\section*{Ionic surface excesses and the saturation of co-ion exclusion}

A charged electrode in a salt solution is screened in two ways: ions of the opposite sign (counterions) accumulate next to it, and ions of the same sign (co-ions) are pushed away. This page derives both contributions in the Gouy--Chapman model of a 1:1 salt. In the limit of low potential they carry equal shares of the screening charge. As the potential grows, the counterion excess increases without bound, whereas the co-ion deficit tends to the number of co-ions in a slab of bulk solution two Debye lengths thick. The excess minus the deficit is the salt that a pair of electrodes takes out of the solution, and we evaluate it at the end for a model of capacitive deionisation.

\subsection*{Premises and conventions}

We use SI units. The elementary charge is $e>0$, Boltzmann's constant is $k$ and the temperature is $T$. Upper signs refer to cations and lower signs to anions, and a prime denotes $d/dx$. The results for one electrode hold under four premises.

\begin{enumerate}
\item[P1.] The electrode is an infinite planar conductor with uniform charge $\sigma$ per area. The ion centres occupy the half-space $x>0$, and $x=0$ is the plane of closest approach for both species. Between this plane and the conductor lies a charge-free layer, the Stern layer.
\item[P2.] In $x>0$ the solvent is a continuum of constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
\item[P3.] The salt is fully dissociated into point charges $\pm e$ with number densities $n_\pm(x)$. The ions have the entropy of an ideal mixture and interact through the mean electrostatic potential $\psi(x)$. They feel no other force in $x>0$, do not bind to the electrode and exchange no electrons with it.
\item[P4.] The ions are in equilibrium with a bulk reservoir in which each species has density $n_0$. As $x\to\infty$, $n_\pm\to n_0$, $\psi\to0$ and $\psi'\to0$.
\end{enumerate}

We write $\psi_0=\psi(0)$. This is the potential drop across the diffuse layer $x>0$; the drop across the Stern layer is added when we come to the cell voltage. The surface excess of each species is the number of ions per area beyond what bulk solution would hold in the same region:
\begin{equation}
\Gamma_\pm=\int_0^\infty\left[n_\pm(x)-n_0\right]dx .
\label{eq:def}
\end{equation}
A negative excess is a deficit. The definition places the dividing surface at $x=0$. Moving that surface a distance $d$ into the ion-free Stern layer would add $-n_0d$ to both excesses. This constant drops out of any difference between two states of charge at the same $n_0$.

The potential obeys Poisson's equation. Its boundary condition follows from Gauss's law, since the field vanishes inside the conductor and the Stern layer holds no charge:
\begin{equation}
\varepsilon\psi''=-e\,(n_+-n_-),\qquad \sigma=-\varepsilon\psi'(0).
\label{eq:poisson}
\end{equation}
Integrating the first relation from $0$ to $\infty$ and using $\psi'(\infty)=0$ gives the condition of overall neutrality,
\begin{equation}
\sigma=e\,(\Gamma_--\Gamma_+).
\label{eq:neutral}
\end{equation}
Neutrality thus fixes the difference of the two excesses. To find each of them separately we need the equilibrium densities.

\subsection*{From the density functional to the Poisson--Boltzmann equation}

By P3, each species has the ideal free-energy density $kTn[\ln(nv)-1]$, where $v$ is a constant volume. By P4, its chemical potential is $\mu=kT\ln(n_0v)$. Subtracting $\mu n$ from the free-energy density gives the density of grand potential, whose bulk value is $-kTn_0$. We subtract this bulk value as well and add the energy of the electric field. The constant $v$ cancels, and the excess grand potential of the diffuse layer per area is
\begin{equation}
f[n_+,n_-]=kT\sum_\pm\int_0^\infty\left[n_\pm\ln\frac{n_\pm}{n_0}-n_\pm+n_0\right]dx
+\frac{\varepsilon}{2}\int_0^\infty\psi'^2\,dx ,
\label{eq:functional}
\end{equation}
with $\psi$ tied to the densities by \eqref{eq:poisson}.

Let the densities change by $\delta n_\pm$ and the electrode charge by $\delta\sigma$, in keeping with \eqref{eq:neutral}. Integration by parts, followed by the two relations in \eqref{eq:poisson}, turns the change of the field energy into
\begin{equation}
\varepsilon\int_0^\infty\psi'\,\delta\psi'\,dx
=\psi_0\,\delta\sigma+e\int_0^\infty\psi\,(\delta n_+-\delta n_-)\,dx .
\end{equation}
The derivative of $n\ln(n/n_0)-n$ with respect to $n$ is $\ln(n/n_0)$, so the total first variation is
\begin{equation}
\delta f=\sum_\pm\int_0^\infty\left[kT\ln\frac{n_\pm}{n_0}\pm e\psi\right]\delta n_\pm\,dx+\psi_0\,\delta\sigma .
\label{eq:variation}
\end{equation}
Equilibrium at given $\sigma$ is the minimum of $f$ over variations that conserve the net ionic charge. The brackets in \eqref{eq:variation} must then equal $\pm$ one constant, the Lagrange multiplier of this constraint. Both brackets vanish as $x\to\infty$ by P4, so the constant is zero. With the reduced potential $y=e\psi/kT$ we obtain the Boltzmann distributions
\begin{equation}
n_\pm(x)=n_0\exp[\mp y(x)].
\label{eq:boltzmann}
\end{equation}
This stationary point is the minimum. The first term of \eqref{eq:functional} is strictly convex, because $n\ln n$ has the positive second derivative $1/n$, and the second term is convex, because it is the square of a field that depends linearly on the densities.

Equation \eqref{eq:boltzmann} gives $n_+-n_-=-2n_0\sinh y$. Inserting this in \eqref{eq:poisson} yields the Poisson--Boltzmann equation,
\begin{equation}
y''=\kappa^2\sinh y,\qquad \kappa^2=\frac{2n_0e^2}{\varepsilon kT}.
\label{eq:pb}
\end{equation}
The Debye length is $\lambda_D=1/\kappa$, and the boundary value is $y_0=e\psi_0/kT$.

\subsection*{First integral and electrode charge}

Multiplying \eqref{eq:pb} by $y'$ makes each side a total derivative. We integrate from $x$ to infinity, where $y$ and $y'$ vanish, and use $\cosh y-1=2\sinh^2(y/2)$:
\begin{equation}
\tfrac12\,y'^2=\kappa^2(\cosh y-1)=2\kappa^2\sinh^2\frac y2 .
\end{equation}
If either $y$ or $y'$ vanished at a finite $x$, this relation would make the other vanish there too. By the uniqueness theorem for ordinary differential equations, the solution would then be $y=0$ everywhere. For $y_0\neq0$, therefore, neither $y$ nor $y'$ changes sign. Since $y$ tends to zero at large $x$, their signs are opposite, which selects the root
\begin{equation}
y'=-2\kappa\sinh\frac y2 .
\label{eq:first}
\end{equation}
The potential thus runs monotonically from $y_0$ to zero, for either sign of $y_0$.

Evaluating \eqref{eq:first} at $x=0$ and using $\sigma=-(\varepsilon kT/e)\,y'(0)$ gives the Grahame relation between charge and potential,
\begin{equation}
\sigma=\sigma_*\sinh\frac{y_0}{2},\qquad
\sigma_*=\frac{2\varepsilon kT\kappa}{e}=\frac{4en_0}{\kappa}.
\label{eq:grahame}
\end{equation}
The second form of $\sigma_*$ follows from the definition of $\kappa$ in \eqref{eq:pb}. The charge $\sigma$ has the sign of $\psi_0$ and is an odd, strictly increasing function of it.

\subsection*{The two surface excesses}

Because $y(x)$ is monotonic, it can replace $x$ as the variable of integration in \eqref{eq:def}. By \eqref{eq:first}, $dx=-dy/[2\kappa\sinh(y/2)]$, and the limits $x=0$ and $x=\infty$ become $y=y_0$ and $y=0$. Reversing the limits absorbs the minus sign, and with \eqref{eq:boltzmann} we have
\begin{equation}
\Gamma_\pm=\frac{n_0}{2\kappa}\int_0^{y_0}\frac{\exp(\mp y)-1}{\sinh(y/2)}\,dy .
\label{eq:change}
\end{equation}
The numerator contains the denominator as a factor:
\begin{equation}
\exp(\mp y)-1=\mp2\exp(\mp y/2)\sinh\frac y2 .
\end{equation}
After the cancellation a single exponential remains,
\begin{equation}
\Gamma_\pm=\mp\frac{n_0}{\kappa}\int_0^{y_0}\exp(\mp y/2)\,dy ,
\end{equation}
and its integral is the central result:
\begin{equation}
\boxed{\;\Gamma_\pm=\frac{2n_0}{\kappa}\left[\exp\left(\mp\frac{e\psi_0}{2kT}\right)-1\right]\;}
\label{eq:main}
\end{equation}
For $\psi_0>0$ the cations are in deficit and the anions in excess. The difference of the two expressions gives $e(\Gamma_--\Gamma_+)=(4en_0/\kappa)\sinh(y_0/2)$, so neutrality \eqref{eq:neutral} reproduces the Grahame relation \eqref{eq:grahame}.

Reversing the sign of $\psi_0$ exchanges $\Gamma_+$ and $\Gamma_-$. We can therefore treat both polarities together by labelling the ions as counterions (ct) and co-ions (co). Define
\begin{equation}
u=\frac{e|\psi_0|}{2kT},\qquad
\Gamma_*=\frac{2n_0}{\kappa}=\frac{\sqrt{2\varepsilon kTn_0}}{e},
\label{eq:scales}
\end{equation}
so that $\sigma_*=2e\Gamma_*$. Equations \eqref{eq:main} and \eqref{eq:grahame} become
\begin{equation}
\Gamma_{\rm ct}=\Gamma_*[\exp(u)-1],\qquad
\Gamma_{\rm co}=-\Gamma_*[1-\exp(-u)],\qquad
|\sigma|=2e\Gamma_*\sinh u .
\label{eq:ctco}
\end{equation}
The sum of the two excesses, which we call $\Gamma_s$, is
\begin{equation}
\Gamma_s=\Gamma_{\rm ct}+\Gamma_{\rm co}=2\Gamma_*(\cosh u-1)=4\Gamma_*\sinh^2\frac u2 .
\label{eq:sum}
\end{equation}
It is positive for every $\psi_0\neq0$: a charged diffuse layer holds more ions in total than the same region of bulk solution.

\subsection*{How the screening charge is shared}

Neutrality reads $|\sigma|=e\Gamma_{\rm ct}+e|\Gamma_{\rm co}|$. The fractions of the screening charge supplied by added counterions and by missing co-ions follow from \eqref{eq:ctco} and the factorisations $2\sinh u=[\exp(u)-1][1+\exp(-u)]=[1-\exp(-u)][1+\exp(u)]$:
\begin{equation}
w_{\rm ct}=\frac{e\Gamma_{\rm ct}}{|\sigma|}=\frac{1}{1+\exp(-u)},\qquad
w_{\rm co}=\frac{e|\Gamma_{\rm co}|}{|\sigma|}=\frac{1}{1+\exp(u)} .
\label{eq:shares}
\end{equation}
They add up to one, and their ratio $w_{\rm ct}/w_{\rm co}$ is $\exp(u)$. At a given $e\psi_0/kT$ they are independent of the salt concentration and of the permittivity.

Both fractions tend to $1/2$ as $u\to0$. This is the equal sharing at low potential. Expanding the exponentials in \eqref{eq:ctco} shows how it is approached:
\begin{equation}
\Gamma_{\rm ct}=\Gamma_*\left[u+\frac{u^2}{2}+O(u^3)\right],\qquad
\Gamma_{\rm co}=\Gamma_*\left[-u+\frac{u^2}{2}+O(u^3)\right].
\label{eq:low}
\end{equation}
To first order $|\sigma|=2e\Gamma_*u$, and hence $\Gamma_{\rm ct}=-\Gamma_{\rm co}=|\sigma|/2e$. To this order the layer charges by exchange: one co-ion leaves for each counterion that arrives, and the total number of ions is unchanged. The same symmetry holds point by point, because \eqref{eq:boltzmann} linearises to $n_\pm-n_0=\mp n_0y$. A net gain of ions first appears in the second-order terms, which have the same sign for both species:
\begin{equation}
\Gamma_s\simeq\Gamma_*u^2\simeq\frac{\sigma^2}{4e^2\Gamma_*}\qquad(u\ll1).
\label{eq:quadratic}
\end{equation}

\subsection*{Saturation of the co-ion deficit}

As $u$ increases, $\Gamma_{\rm ct}$ in \eqref{eq:ctco} grows without bound, and $w_{\rm ct}$ tends to one. The co-ion excess decreases monotonically to a finite limit,
\begin{equation}
\lim_{u\to\infty}\Gamma_{\rm co}=-\Gamma_*=-\frac{2n_0}{\kappa}.
\label{eq:saturation}
\end{equation}
We express the deficit as a length by defining the exclusion distance $\ell$ as the thickness of the slab of bulk solution that contains as many co-ions as are missing:
\begin{equation}
\ell=-\frac{\Gamma_{\rm co}}{n_0}=2\lambda_D\,[1-\exp(-u)]\;\longrightarrow\;2\lambda_D .
\label{eq:length}
\end{equation}
The limiting exclusion distance, counted from the plane of closest approach, is two Debye lengths. It scales as $n_0^{-1/2}$, while the limiting deficit $\Gamma_*$ scales as $n_0^{1/2}$ by \eqref{eq:scales}. Solving $1-\exp(-u)=p$ shows that the deficit reaches a fraction $p$ of its limit at
\begin{equation}
|\psi_0|=\frac{2kT}{e}\ln\frac{1}{1-p},
\label{eq:fraction}
\end{equation}
whatever the concentration.

The plot below shows $\Gamma_{\rm ct}$, $|\Gamma_{\rm co}|$ and $\Gamma_s$ from \eqref{eq:ctco} and \eqref{eq:sum} against $u$ on logarithmic axes, in units of $\Gamma_*$, so that the curves hold for every concentration. For $u\ll1$ the counterion excess and the co-ion deficit nearly coincide, and their difference $\Gamma_s$ is of second order in $u$. At larger $u$ the deficit levels off at $\Gamma_*$, reaching nine tenths of this limit at $u=2.30$, while $\Gamma_{\rm ct}$ and $\Gamma_s$ keep growing together.

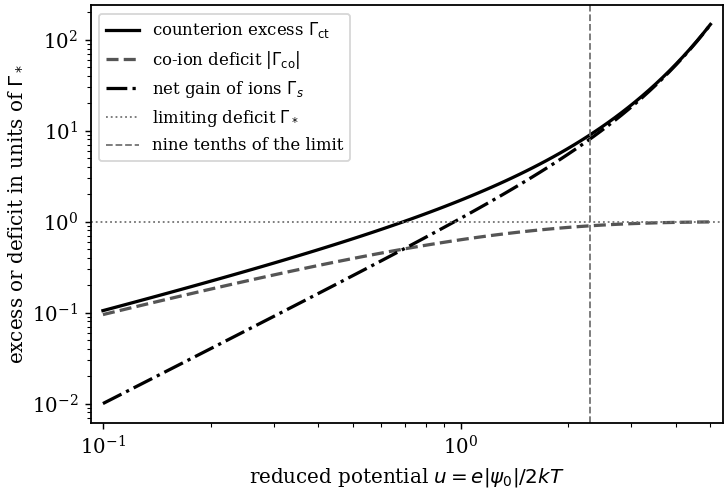

The density profiles show why the deficit is bounded. A density cannot fall below zero, so at most $n_0$ co-ions can be missing per volume. An unbounded deficit would therefore need a depleted region of unbounded width. To find the width, we separate variables in \eqref{eq:first}. The derivative of $\ln\tanh(|y|/4)$ with respect to $|y|$ is $1/[2\sinh(|y|/2)]$, so its derivative with respect to $x$ is $-\kappa$. Integration gives
\begin{equation}
\tanh\frac{|y|}{4}=\exp[-\kappa(x+x_0)],\qquad
\kappa x_0=-\ln\tanh\frac u2 ,
\label{eq:profile}
\end{equation}
where the positive length $x_0$ is fixed by $|y(0)|=2u$. With $t=\tanh(|y|/4)$ we have the identity $\exp(-|y|/2)=(1-t)/(1+t)$, and by \eqref{eq:profile} this ratio equals $\tanh[\kappa(x+x_0)/2]$. The Boltzmann distributions then take the form
\begin{equation}
n_{\rm co}=n_0\tanh^2\frac{\kappa(x+x_0)}{2},\qquad
n_{\rm ct}=n_0\coth^2\frac{\kappa(x+x_0)}{2}.
\label{eq:densities}
\end{equation}

The electrode potential enters these profiles through the shift $x_0$ alone. Raising $|\psi_0|$ slides two fixed curves away from the electrode, and the slide comes to an end because $x_0\to0$ as $u\to\infty$. The co-ion density therefore approaches the limiting profile $n_0\tanh^2(\kappa x/2)$, whose width is set by $\lambda_D$. Integrating \eqref{eq:densities} directly, with $1-\tanh^2z=\mathrm{sech}^2z$, gives
\begin{equation}
\Gamma_{\rm co}=-n_0\int_0^\infty\mathrm{sech}^2\frac{\kappa(x+x_0)}{2}\,dx
=-\frac{2n_0}{\kappa}\left[1-\tanh\frac{\kappa x_0}{2}\right].
\end{equation}
Since $\tanh(\kappa x_0/2)=\exp(-u)$, this agrees with \eqref{eq:ctco}, and $x_0\to0$ gives \eqref{eq:saturation} again. The distance $2\lambda_D$ is the equivalent width of a smooth profile: at $x=2\lambda_D$ the limiting co-ion density is $\tanh^2(1)=0.580$ times the bulk value. The limiting counterion profile $n_0\coth^2(\kappa x/2)$ behaves as $4n_0/(\kappa x)^2$ near $x=0$. Its integral diverges there, which is why the counterion excess has no finite limit.

\subsection*{The excesses at given charge, and a thermodynamic check}

To use the charge as the independent variable, put $s=|\sigma|/\sigma_*=\sinh u$. Then $\cosh u=\sqrt{1+s^2}$ and $\exp(\pm u)=\sqrt{1+s^2}\pm s$, so that \eqref{eq:ctco} and \eqref{eq:sum} become
\begin{equation}
\begin{aligned}
\Gamma_{\rm ct}&=\Gamma_*\left(\sqrt{1+s^2}-1+s\right),\\
\Gamma_{\rm co}&=\Gamma_*\left(\sqrt{1+s^2}-1-s\right),\\
\Gamma_s&=2\Gamma_*\left(\sqrt{1+s^2}-1\right).
\end{aligned}
\label{eq:charge}
\end{equation}
The charge scale $\sigma_*$ thus separates the regime of equal sharing, $s\ll1$, from that of saturated exclusion, $s\gg1$.

The sum $\Gamma_s$ can also be obtained without integrating a density profile. Let $f_{\rm eq}(\sigma,n_0)$ be the minimum of \eqref{eq:functional}. At equilibrium the brackets in \eqref{eq:variation} vanish, which leaves $\partial f_{\rm eq}/\partial\sigma=\psi_0$. By \eqref{eq:grahame}, $\psi_0=(2kT/e)\,\mathrm{arsinh}(\sigma/\sigma_*)$. We integrate from the uncharged state, in which $f_{\rm eq}=0$:
\begin{equation}
f_{\rm eq}=\frac{2kT}{e}\left[\sigma\,\mathrm{arsinh}\frac{\sigma}{\sigma_*}-\sqrt{\sigma^2+\sigma_*^2}+\sigma_*\right].
\label{eq:feq}
\end{equation}
Now change $n_0$ at fixed $\sigma$, $T$ and $\varepsilon$. The resulting change of the profiles contributes nothing to first order, again because the brackets in \eqref{eq:variation} vanish. What remains is the explicit dependence of the integrand of \eqref{eq:functional} on $n_0$, with derivative $1-n_\pm/n_0$. Comparison with \eqref{eq:def} gives the Gibbs adsorption equation for this layer,
\begin{equation}
n_0\left(\frac{\partial f_{\rm eq}}{\partial n_0}\right)_\sigma=-kT\,(\Gamma_++\Gamma_-).
\label{eq:gibbs}
\end{equation}
In \eqref{eq:feq} the concentration enters through $\sigma_*\propto n_0^{1/2}$, so $n_0\,\partial/\partial n_0=(\sigma_*/2)\,\partial/\partial\sigma_*$. The derivative of the square bracket with respect to $\sigma_*$ is $1-\sqrt{1+s^2}$. Hence $\Gamma_++\Gamma_-=(\sigma_*/e)(\sqrt{1+s^2}-1)$, which is the last line of \eqref{eq:charge} because $\sigma_*=2e\Gamma_*$.

\subsection*{Salt uptake by a pair of electrodes}

In capacitive deionisation a voltage applied between two electrodes stores ions in their double layers. We model the cell with two further premises.

\begin{enumerate}
\item[P5.] Two identical electrodes of equal area face the same reservoir, whose density $n_0$ is held fixed. Their separation is taken to infinity on the scale of $\lambda_D$, so that each has its own diffuse layer obeying P1--P4. Both are uncharged at zero cell voltage.
\item[P6.] Each Stern layer has a constant capacitance $C_S$ per area.
\end{enumerate}

A source of voltage $V>0$ moves charge from one electrode to the other, leaving $+\sigma$ on one and $-\sigma$ on the other, with $\sigma>0$ from here on. Since \eqref{eq:grahame} is odd, the diffuse-layer potentials are $+\psi_0$ and $-\psi_0$, and both layers have the same $u$. The potential of each conductor differs from that of the bulk by $\psi_0+\sigma/C_S$ in magnitude, so
\begin{equation}
V=2\left(\psi_0+\frac{\sigma}{C_S}\right)=\frac{4kT}{e}\,u+\frac{2\sigma_*}{C_S}\sinh u .
\label{eq:cell}
\end{equation}
The right-hand side increases strictly from zero to infinity with $u$. Each voltage therefore determines one value of $u$.

Cations are counterions at the negative electrode and co-ions at the positive one. Their total excess, per area of one electrode, is $\Gamma_{\rm ct}+\Gamma_{\rm co}=\Gamma_s$. For the anions the roles of the electrodes are exchanged and the total is the same. Both excesses vanish at $V=0$, so charging the cell withdraws $\Gamma_s$ formula units of neutral salt from the reservoir per area of one electrode. Counted per combined area of both electrodes, the uptake is $\Gamma_s/2$.

We define the charge efficiency $\Lambda$ as the number of formula units removed per elementary charge passed through the external circuit. From \eqref{eq:ctco} and \eqref{eq:sum},
\begin{equation}
\Lambda=\frac{e\Gamma_s}{\sigma}=\frac{\cosh u-1}{\sinh u}=\tanh\frac u2=\tanh\frac{e\psi_0}{4kT}.
\label{eq:efficiency}
\end{equation}
Equivalently, $\Lambda=w_{\rm ct}-w_{\rm co}$. The efficiency tends to zero at low potential, where the ions expelled from one electrode make up for those drawn to the other. It tends to one at high potential, and the saturation of the deficit bounds the part of the charge that removes no salt:
\begin{equation}
\sigma-e\Gamma_s=2e|\Gamma_{\rm co}|=\sigma_*[1-\exp(-u)]<\sigma_* .
\label{eq:bound}
\end{equation}
The uptake as a function of charge thus starts on the parabola \eqref{eq:quadratic} and approaches the straight line $\Gamma_s=(\sigma-\sigma_*)/e$ from above. The offset $\sigma_*/e=4n_0/\kappa$ of this line is the sum of the saturated co-ion deficits of the two electrodes.

\subsection*{Numerical illustration: deionisation of 10 mM NaCl}

Take a NaCl solution of concentration $c_0=10$~mol\,m$^{-3}$ (10~mM) at $T=298$~K, so that $n_0=N_Ac_0$, with $N_A$ the Avogadro constant. We represent two planar carbon electrodes by the ideal conductors of P1, P5 and P6. The solvent is given an assumed relative permittivity $\varepsilon_r=80$, and each Stern layer an assumed capacitance $C_S=0.2$~F\,m$^{-2}$. The numbers below belong to this model. Surface excesses are quoted in moles, that is, divided by $N_A$.

The thermal voltage is $kT/e=25.7$~mV, and \eqref{eq:pb} gives $\lambda_D=3.07$~nm. The limiting exclusion distance is therefore $2\lambda_D=6.14$~nm. The limiting co-ion deficit is $\Gamma_*=61.4$~nmol\,m$^{-2}$, and the charge scale is $\sigma_*=11.8$~mC\,m$^{-2}$. By \eqref{eq:fraction}, the deficit reaches nine tenths of its limit at $\psi_0=118$~mV.

For each cell voltage we solve \eqref{eq:cell} for $u$ and then evaluate \eqref{eq:ctco}, \eqref{eq:sum}, \eqref{eq:length} and \eqref{eq:efficiency}. In the table, $\Gamma_{\rm ct}$, $|\Gamma_{\rm co}|$ and $\Gamma_s$ are in nmol\,m$^{-2}$.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$V$ (V) & $\psi_0$ (mV) & $\sigma$ (mC\,m$^{-2}$) & $\Gamma_{\rm ct}$ & $|\Gamma_{\rm co}|$ & $\Gamma_s$ & $\ell/\lambda_D$ & $\Lambda$\\
\hline
0.02 & 4.64 & 1.07 & 5.81 & 5.30 & 0.502 & 0.173 & 0.0451\\
0.4 & 76.2 & 24.8 & 209 & 47.5 & 162 & 1.55 & 0.630\\
1.0 & 130 & 74.0 & 710 & 56.5 & 654 & 1.84 & 0.853\\
\hline
\end{tabular}
\end{center}

At 0.02~V the layers are close to equal sharing: missing co-ions supply a fraction $w_{\rm co}=0.477$ of the screening charge, and the salt uptake is the small difference between the excess and the deficit. Between 0.4~V and 1.0~V the counterion excess grows by a factor of 3.40, whereas the co-ion deficit grows by a factor of 1.19. At 1.0~V the deficit has reached a fraction 0.920 of its limit, the exclusion distance is $\ell=5.65$~nm, and the co-ion share has fallen to $w_{\rm co}=0.0737$.

Of the 74.0~mC\,m$^{-2}$ passed at 1.0~V, the part that removes no salt is 10.9~mC\,m$^{-2}$, below the bound $\sigma_*$ of \eqref{eq:bound}. The remainder removes 654~nmol of NaCl per square metre of one electrode, which is the salt contained in a layer of the feed solution 65.4~nm thick. With atomic masses of 22.99~amu for Na and 35.45~amu for Cl, the model cell takes up 38.2~$\mu$g of NaCl per square metre of one electrode, at a charge efficiency of $\Lambda=0.853$.